# Supraconvergence of the box scheme: a model with three interior nodes

**General statement.** Let $-\varepsilon\varphi''=\rho$ on $[0,L]$, with constant $\varepsilon$, given end potentials and $\varphi\in C^4$. Let $h_i=x_i-x_{i-1}$ and $w_i=(h_i+h_{i+1})/2$. The vertex-centred box scheme is

$$\frac{U_{i+1}-U_i}{h_{i+1}}-\frac{U_i-U_{i-1}}{h_i}=-\frac{w_i\,\rho(x_i)}{\varepsilon},$$

with exact end values. Let $M_3,M_4$ bound $|\varphi'''|,|\varphi''''|$. On any grid, $e_i=U_i-\varphi(x_i)$ obeys

$$|e_i|\le \frac{L}{2}\,h_{\max}^2\left(\frac{M_3}{6}+\frac{L M_4}{4}\right).$$

**Model.** Take spacings $h,2h,h,2h,\dots$ in $P$ pairs, so $L=3Ph$. Set $\rho=\rho_0x^2/L^2$, zero end potentials and $s=\rho_0/\varepsilon$. Then $\varphi=s\,x(L^3-x^3)/(12L^2)$ and, exactly,

$$e_i=-\frac{s h^2}{4L^2}x_i(L-x_i)-\delta_i\frac{2s h^3}{3L^2}x_i ,$$

where $\delta_i=1$ inside a pair and $0$ at its ends. The smallest case with both kinds of interior node is $P=2$.

## Numbers

A model gate-oxide film has spacings 1 nm and 2 nm, an assumed relative permittivity 20 and an assumed charge density $\rho_0/q$ of 10¹⁹ cm$^{-3}$, where $q$ is the elementary charge. For $P=2$:

| $x_i$ (nm) | $\varphi$ (mV) | $U_i$ (mV) | $e_i$ (mV) |
|---|---|---|---|
| 1 | 4.503 | 4.021 | −0.482 |
| 3 | 11.87 | 11.31 | −0.565 |
| 4 | 12.73 | 11.56 | −1.17 |

The general bound gives 15.1 mV, which all three errors satisfy.

## Proof of the general bound

Insert $\varphi$ into the scheme. The defect, left side minus right side, is by Taylor expansion

$$S_i=\frac{h_{i+1}^2-h_i^2}{6}\varphi'''(x_i)+r_i,\qquad |r_i|\le\frac{h_{i+1}^3+h_i^3}{24}M_4 .$$

The truncation error $\tau_i=S_i/w_i$ therefore has the first-order term $(h_{i+1}-h_i)\varphi'''(x_i)/3$.

Define the flux error $F_j=h_j^2\varphi'''(m_j)/6$ at the interval midpoint $m_j$. Then $S_i=F_{i+1}-F_i+R_i$ with $|R_i|\le(h_{i+1}^3+h_i^3)M_4/8$, hence $\sum_i|R_i|\le Lh_{\max}^2M_4/4$.

Subtracting the defect equation from the scheme and summing gives

$$\frac{e_j-e_{j-1}}{h_j}=C-B_j,\qquad B_j=F_j+\sum_{i<j}R_i .$$

Since $e$ vanishes at both ends, $C=\sum_j h_jB_j/L$, and

$$e_i=\frac{x_i}{L}\sum_{j>i}h_jB_j-\frac{L-x_i}{L}\sum_{j\le i}h_jB_j .$$

With $|B_j|\le h_{\max}^2(M_3/6+LM_4/4)$ and $2x_i(L-x_i)/L\le L/2$, the bound follows.

## Proof of the model formula

For this quartic $\varphi$, the expansion terminates:

$$S_i=\pm\frac{h^2}{2}\varphi'''(x_i)+\frac{3h^3}{8}\varphi'''',$$

with plus inside a pair and minus at a pair end. Here $\varphi'''=-2sx/L^2$ and $\varphi''''=-2s/L^2$. The stated error is

$$e_i=\frac{h^2\varphi''''}{8}x_i(L-x_i)+\delta_i\frac{h^3}{3}\varphi'''(x_i).$$

Under the difference operator on the left of the scheme, the first part gives $-3h^3\varphi''''/8$, and the second gives $\mp h^2\varphi'''(x_i)/2$. Their sum is $-S_i$, as required. The solution is unique: with zero charge all difference quotients are equal, and zero end values make them vanish.

## Comparison under refinement

Keep $L$ fixed and $P$ even, so $x=L/2$ is a pair end. There

$$e=-\frac{s h^2}{16},\qquad \frac{\tau}{s}=\frac{h}{3L}-\frac{h^2}{2L^2}.$$

| $P$ | $h_{\max}$ (nm) | $\tau/s$ | $e$ (mV) |
|---|---|---|---|
| 2 | 2 | 0.0417 | −0.565 |
| 4 | 1 | 0.0243 | −0.141 |
| 8 | 0.500 | 0.0130 | −0.0353 |

Each halving of $h$ divides $e$ by four, while the ratio of successive $\tau$ tends to two. The model thus has first-order truncation error and second-order nodal error, and it shows that the exponent 2 in the general bound cannot be raised.

The plot below shows the truncation error $\tau/s$ and the scaled nodal error $|e|/(sL^2)$ at $x=L/2$ against $h_{\max}=2h$, with $L$ fixed at 6 nm. The lines are the two formulas above, and the points are the three grids of the table. On the logarithmic axes the nodal error falls with slope 2, while the truncation error approaches slope 1 as the grid is refined.

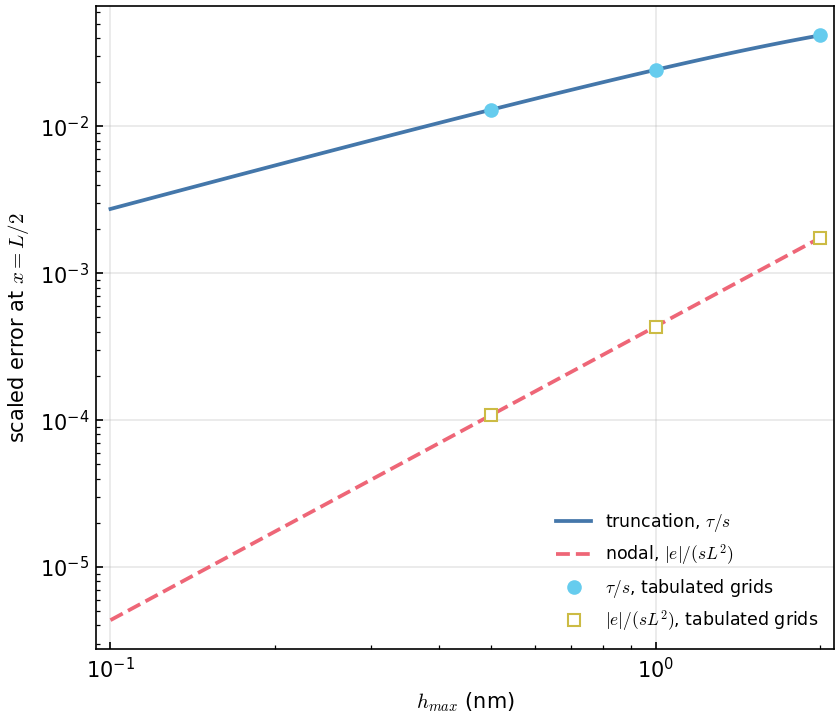

